\section{The exp-6 pair potential: curvature, Lennard-Jones equivalence and inner maximum}
\label{app:exp6}

\subsection{Model, conventions and result}

Two hydrogen molecules are treated as spheres: the pair energy depends on the distance $r$ between their centres and not on their orientations. With $x=r/r_m$, the exp-6 energy is
\begin{equation}
V(x)=\frac{\varepsilon}{1-6/\alpha}\left[\frac{6}{\alpha}\,e^{\alpha(1-x)}-x^{-6}\right],\qquad x>0 .
\label{eq:def}
\end{equation}
The premises are $\varepsilon>0$, $r_m>0$ and $\alpha>6$. The last one makes the prefactor positive, so that the exponential term is repulsive and the inverse sixth power is attractive. The abbreviation
\begin{equation}
C=\frac{1}{1-6/\alpha}=\frac{\alpha}{\alpha-6}>0
\label{eq:C}
\end{equation}
is used throughout. Energies are measured from infinite separation, where $V=0$. At $x=1$ the bracket in (\ref{eq:def}) equals $6/\alpha-1=-1/C$, hence $V(1)=-\varepsilon$.

A prime denotes a derivative with respect to $x$. Since $d/dr=r_m^{-1}\,d/dx$, the quantity $V''(1)$ is $r_m^2\,d^2V/dr^2$ at $r=r_m$. The Lennard-Jones 12-6 energy with the same $\varepsilon$ and $r_m$ is
\begin{equation}
V_{\mathrm{LJ}}(x)=\varepsilon\left(x^{-12}-2x^{-6}\right).
\label{eq:lj}
\end{equation}

The result has three parts.

\begin{enumerate}
\item The curvature at $r_m$ is
\begin{equation}
V''(1)=\frac{6\alpha(\alpha-7)}{\alpha-6}\,\varepsilon .
\label{eq:curv}
\end{equation}
\item It equals the 12-6 value $72\,\varepsilon$ for one value of $\alpha$ above 6,
\begin{equation}
\alpha_*=\frac{19+\sqrt{73}}{2},
\label{eq:astar}
\end{equation}
which is 13.772.
\item For $\alpha>6$, the point $x=1$ is a local minimum if and only if $\alpha>7$. In that case there is one further stationary point $x_b$. It lies in $0<x_b<7/\alpha$, satisfies
\begin{equation}
e^{\alpha(1-x_b)}=x_b^{-7},
\label{eq:root}
\end{equation}
and is a maximum. Inside it the energy falls without bound as $x\to0$.
\end{enumerate}

\subsection{First derivation: derivatives and a transcendental equation}

\paragraph{Curvature.} Term-by-term differentiation of (\ref{eq:def}) gives
\begin{equation}
V'(x)=6\varepsilon C\left[x^{-7}-e^{\alpha(1-x)}\right],
\label{eq:V1}
\end{equation}
\begin{equation}
V''(x)=6\varepsilon C\left[\alpha\,e^{\alpha(1-x)}-7x^{-8}\right].
\label{eq:V2}
\end{equation}
At $x=1$ both terms of (\ref{eq:V1}) are 1, so $V'(1)=0$. Equation (\ref{eq:V2}) gives $V''(1)=6\varepsilon C(\alpha-7)$, which is (\ref{eq:curv}) once $C$ is inserted.

\paragraph{Equivalence.} For the 12-6 energy,
\begin{equation}
V_{\mathrm{LJ}}''(1)=\varepsilon\left(12\cdot13-2\cdot6\cdot7\right)=72\,\varepsilon .
\label{eq:lj2}
\end{equation}
Equating this to (\ref{eq:curv}) and multiplying by $(\alpha-6)/(6\varepsilon)$ yields $\alpha(\alpha-7)=12(\alpha-6)$, or
\begin{equation}
\alpha^2-19\alpha+72=0 .
\label{eq:quad}
\end{equation}
The discriminant is $19^2-4\cdot72=73$. At $\alpha=6$ the left side is $-6$, so 6 lies between the two roots. The larger root is (\ref{eq:astar}). The smaller root violates the premise $\alpha>6$: there $C<0$, and the exponential term has become the attraction.

\paragraph{Stationary points.} Setting (\ref{eq:V1}) to zero gives $x^7=e^{\alpha(x-1)}$, and the positive seventh root is $x=e^{\alpha(x-1)/7}$. With $a=\alpha/7$ and $z=ax$, multiplication by $a\,e^{-z}$ turns this into
\begin{equation}
z\,e^{-z}=a\,e^{-a}.
\label{eq:z}
\end{equation}
The function $z\,e^{-z}$ has derivative $(1-z)e^{-z}$. It rises from 0 to $1/e$ on $0<z<1$ and falls back towards 0 for $z>1$. For $a\neq1$ equation (\ref{eq:z}) therefore has two solutions, one on each side of $z=1$. One is $z=a$, which is $x=1$.

To classify them, the exponential in (\ref{eq:V2}) is replaced by $x^{-7}$, as the stationarity condition allows:
\begin{equation}
V''(x)=6\varepsilon C\,x^{-8}(\alpha x-7)=42\,\varepsilon C\,x^{-8}(z-1)\qquad\mbox{where } V'(x)=0 .
\label{eq:class}
\end{equation}
The solution with $z>1$ is a minimum and the one with $z<1$ is a maximum. Three cases follow.

\begin{itemize}
\item If $\alpha>7$, then $a>1$ and $x=1$ is the minimum. The other solution has $z<1$, so it is a maximum at $x_b<1/a=7/\alpha<1$.
\item If $6<\alpha<7$, then $a<1$ and $x=1$ is the maximum. The minimum is the other solution, at $x>7/\alpha>1$.
\item If $\alpha=7$, the two solutions merge at $x=1$, where $V''=0$. A further differentiation of (\ref{eq:V2}) gives
\begin{equation}
V'''(1)=6\varepsilon C\,(56-\alpha^2),
\label{eq:V3}
\end{equation}
which is positive at $\alpha=7$. The point is an inflection with a horizontal tangent.
\end{itemize}

This proves the condition $\alpha>7$. In terms of the principal branch $W_0$ of the Lambert function, defined by $W_0(s)\,e^{W_0(s)}=s$ with $W_0\ge-1$, the maximum for $\alpha>7$ lies at
\begin{equation}
x_b=-\frac{7}{\alpha}\,W_0\!\left(-\frac{\alpha}{7}\,e^{-\alpha/7}\right),
\label{eq:xb}
\end{equation}
because (\ref{eq:z}) reads $(-z)e^{-z}=-a\,e^{-a}$ and the required solution has $-z>-1$.

\paragraph{Collapse.} The exponential in (\ref{eq:def}) stays below $e^{\alpha}$ for all $x>0$. Multiplication of (\ref{eq:def}) by $x^6$ then gives
\begin{equation}
\lim_{x\to0^+}x^6V(x)=-\varepsilon C ,
\label{eq:lim}
\end{equation}
so $V\to-\infty$. This completes the first derivation.

\subsection{Second derivation: a spectrum of decay constants}

\paragraph{Representation.} The second route writes the attraction as a superposition of decaying exponentials and compares their decay constants with $\alpha$. For a positive integer $n$ and $x>0$,
\begin{equation}
x^{-n}=\frac{1}{(n-1)!}\int_0^\infty t^{\,n-1}e^{-tx}\,dt .
\label{eq:gamma}
\end{equation}
With $n=6$ the potential becomes
\begin{equation}
V(x)=\varepsilon C\left[\frac{6}{\alpha}\,e^{\alpha(1-x)}-\frac{1}{5!}\int_0^\infty t^5e^{-tx}\,dt\right].
\label{eq:spec}
\end{equation}
Every exponential is differentiated by multiplication with minus its decay constant. The integral may be differentiated under the integral sign, since on any range $x\ge x_0>0$ the integrand and its derivatives are bounded by a power of $t$ times $e^{-tx_0}$. Let $y=x-1$, and let angle brackets denote the average over the normalised weight
\begin{equation}
p(t)=\frac{t^6e^{-t}}{6!},\qquad \langle t\rangle=\frac{7!}{6!}=7 .
\label{eq:p}
\end{equation}
Because $1/5!=6/6!$, differentiation of (\ref{eq:spec}) gives
\begin{equation}
V'=6\varepsilon C\left[\langle e^{-ty}\rangle-e^{-\alpha y}\right]
=6\varepsilon C\,e^{-\alpha y}\left[M(y)-1\right],
\label{eq:force}
\end{equation}
\begin{equation}
M(y)=\left\langle e^{(\alpha-t)y}\right\rangle,\qquad y>-1 .
\label{eq:M}
\end{equation}

\paragraph{Curvature.} Normalisation gives $M(0)=1$, so $V'$ vanishes at $y=0$. In the derivative of (\ref{eq:force}) at $y=0$ the term that differentiates the prefactor drops out, since it multiplies $M(0)-1=0$. What remains is
\begin{equation}
V''(1)=6\varepsilon C\,M'(0)=6\varepsilon C\left(\alpha-\langle t\rangle\right)=6\varepsilon C(\alpha-7),
\label{eq:curvB}
\end{equation}
which is (\ref{eq:curv}). The number 7 is the mean decay constant of the attractive force at $r_m$. The curvature is positive when the repulsion decays faster than this mean.

\paragraph{Equivalence.} The same step applies to the 12-6 energy. Let $\langle\cdot\rangle_n$ be the average over $t^{n-1}e^{-t}/(n-1)!$, whose mean is $n$. Inserting (\ref{eq:gamma}) for both powers in (\ref{eq:lj}) and differentiating gives
\begin{equation}
V_{\mathrm{LJ}}'=12\,\varepsilon\left[\langle e^{-ty}\rangle_7-\langle e^{-ty}\rangle_{13}\right].
\label{eq:ljB}
\end{equation}
The slope of $\langle e^{-ty}\rangle_n$ at $y=0$ is $-n$, so $V_{\mathrm{LJ}}''(1)=12\,\varepsilon\,(13-7)=72\,\varepsilon$. Equality with (\ref{eq:curvB}) requires $C(\alpha-7)=12$. With $\beta=\alpha-6>0$ this reads $(\beta+6)(\beta-1)=12\beta$, or
\begin{equation}
\beta^2-7\beta-6=0 .
\label{eq:beta}
\end{equation}
The product of the roots is $-6$, so one root is positive. It is $\beta=(7+\sqrt{73})/2$, and adding 6 reproduces (\ref{eq:astar}).

\paragraph{Stationary points.} By (\ref{eq:force}) the sign of $V'$ is the sign of $M-1$. The second derivative
\begin{equation}
M''(y)=\left\langle(\alpha-t)^2e^{(\alpha-t)y}\right\rangle>0
\label{eq:conv}
\end{equation}
shows that $M$ is strictly convex. It also diverges at both ends of its range:

\begin{itemize}
\item As $y\to-1^+$, the product $p(t)\,e^{-ty}$ increases towards $t^6/6!$, whose integral over $t$ diverges, while the factor $e^{\alpha y}$ stays above $e^{-\alpha}$.
\item As $y\to\infty$, the part of the average with $t<\alpha/2$ is at least $e^{\alpha y/2}$ times the positive weight of that interval.
\end{itemize}

A strictly convex function that diverges at both ends and passes through 1 at $y=0$ with non-zero slope takes the value 1 at one further point. This point lies on the side towards which $M$ first falls.

If $\alpha>7$, then $M'(0)>0$ and the further point $y_b$ is negative. The sign of $V'$ is positive for $-1<y<y_b$, negative for $y_b<y<0$ and positive for $y>0$. Hence $x_b=1+y_b$ is a maximum and $x=1$ a minimum. If $6<\alpha<7$, then $M'(0)<0$, the further point is positive, and the same sign pattern makes $x=1$ the maximum. If $\alpha=7$, then $M>1$ for every $y\neq0$, so $V$ rises on both sides of $x=1$ and has no extremum.

The condition $M(y_b)=1$ means $\langle e^{-ty_b}\rangle=e^{-\alpha y_b}$. By (\ref{eq:gamma}) with $n=7$ the left side is $x_b^{-7}$, which gives (\ref{eq:root}). The bound on $x_b$ follows from the lowest point of $M$. There $M'=0$, so $\alpha$ equals the mean of $t$ over a weight proportional to $t^6e^{-tx}$. That mean is $7/x$, and the lowest point is at $x=7/\alpha$. It lies between the two points where $M=1$, hence $x_b<7/\alpha$ for $\alpha>7$.

\paragraph{Collapse.} As $x\to0^+$ the integral in (\ref{eq:spec}) grows without bound, because its integrand increases towards $t^5$. The exponential term remains finite, so $V\to-\infty$. This completes the second derivation.

\subsection{Consequences}

\paragraph{Stiffness relative to 12-6.} Polynomial division of (\ref{eq:curv}) gives
\begin{equation}
\frac{V''(1)}{\varepsilon}=6\left(\alpha-1-\frac{6}{\alpha-6}\right),
\label{eq:mono}
\end{equation}
which increases with $\alpha$ for $\alpha>6$. The exp-6 well at $r_m$ is softer than the 12-6 well for $7<\alpha<\alpha_*$ and stiffer for $\alpha>\alpha_*$. At $\alpha_*$ the two energies share position, depth and curvature of the minimum. Their third derivatives differ: with $C=12/(\alpha_*-7)$ in (\ref{eq:V3}) and the third derivative of (\ref{eq:lj}), the ratio is
\begin{equation}
\frac{V'''(1)}{V_{\mathrm{LJ}}'''(1)}=\frac{\alpha_*^2-56}{21(\alpha_*-7)},
\label{eq:third}
\end{equation}
which is 0.940. The equivalence is thus one of second order in $r-r_m$.

\paragraph{Height of the barrier.} Substitution of (\ref{eq:root}) into (\ref{eq:def}) gives
\begin{equation}
V(x_b)=\varepsilon\,\frac{6-\alpha x_b}{(\alpha-6)\,x_b^{7}} .
\label{eq:height}
\end{equation}
The height is positive when $x_b<6/\alpha$. For $\alpha>7$ the point $6/\alpha$ lies below 1, so this is equivalent to $V'(6/\alpha)<0$, or by (\ref{eq:V1}) to
\begin{equation}
\alpha-6>7\ln(\alpha/6).
\label{eq:pos}
\end{equation}
The difference of the two sides vanishes at $\alpha=6$, falls up to $\alpha=7$ and rises without bound afterwards. It changes sign once above 7, at $\alpha=$ 8.105. Above this value the top of the barrier lies above the energy of separated molecules.

The inner maximum rises from below the energy of separated molecules to above it as $\alpha$ increases. The curves show $V/\varepsilon$ from (\ref{eq:def}) against $x$ for $\alpha=8$, 8.105 and 8.5. All three share the minimum $V=-\varepsilon$ at $x=1$, and each falls again on the inner side of its maximum.

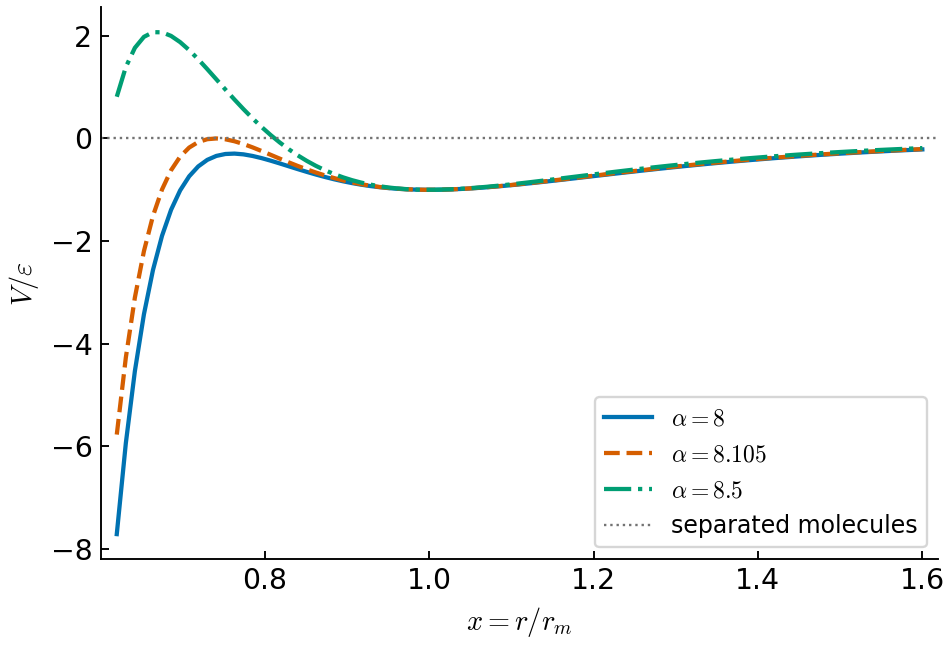

\paragraph{Hydrogen model.} The following numbers belong to a model with assumed parameters $\varepsilon/k_B=$ 35 K and $r_m=$ 3.4 \AA, and with three assumed values of $\alpha$. The positions follow from (\ref{eq:xb}) and the heights from (\ref{eq:height}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$\alpha$ & $V''(1)/\varepsilon$ & $x_b$ & $r_b$ (\AA) & $V(x_b)$ (eV)\\
\hline
12 & 60 & 0.302 & 1.03 & 5.14\\
13 & 66.9 & 0.247 & 0.840 & 21.4\\
14 & 73.5 & 0.203 & 0.691 & 83.2\\
\hline
\end{tabular}
\end{center}

From row to row the maximum moves inwards and becomes higher. For $\alpha=$ 13 the force constant $V''(1)/r_m^2$ is 17.4 meV/\AA$^2$, against 18.8 meV/\AA$^2$ for the 12-6 energy with the same $\varepsilon$ and $r_m$.

\paragraph{Collapse and its removal.} In classical mechanics, a head-on pair that starts far apart with relative kinetic energy above $V(x_b)$ passes the maximum and enters the region of unbounded energy decrease. The configurational integral of the pair fails at every temperature $T>0$. By (\ref{eq:lim}), $V<-\varepsilon C/(2x^6)$ for all sufficiently small $x$, so the integrand $x^2e^{-V/k_BT}$ exceeds $x^2\exp[\varepsilon C/(2k_BTx^6)]$, which is not integrable at $x=0$. Setting $V=+\infty$ for $x\le x_b$ removes this divergence. For $\alpha>7$ it leaves the minimum and its curvature unchanged, because $x_b<1$.

\subsection{What each route assumes}

Both routes assume a pair energy of the form (\ref{eq:def}) that depends on distance alone, with $\varepsilon>0$, $r_m>0$ and $\alpha>6$. Neither uses a numerical value of $\varepsilon$ or $r_m$.

The first route assumes that both terms can be differentiated in closed form. It obtains the number of stationary points from the single hump of $z\,e^{-z}$ and their type from the sign of $V''$. At $\alpha=7$ that sign gives no decision, and the third derivative is needed.

The second route assumes that the attraction is a superposition of decaying exponentials with positive weights, and that the integral may be differentiated under the integral sign for $x>0$. It obtains the curvature from a mean decay constant, and the number and type of the stationary points from the convexity of $M$. The case $\alpha=7$ is covered by the same convexity, without a third derivative.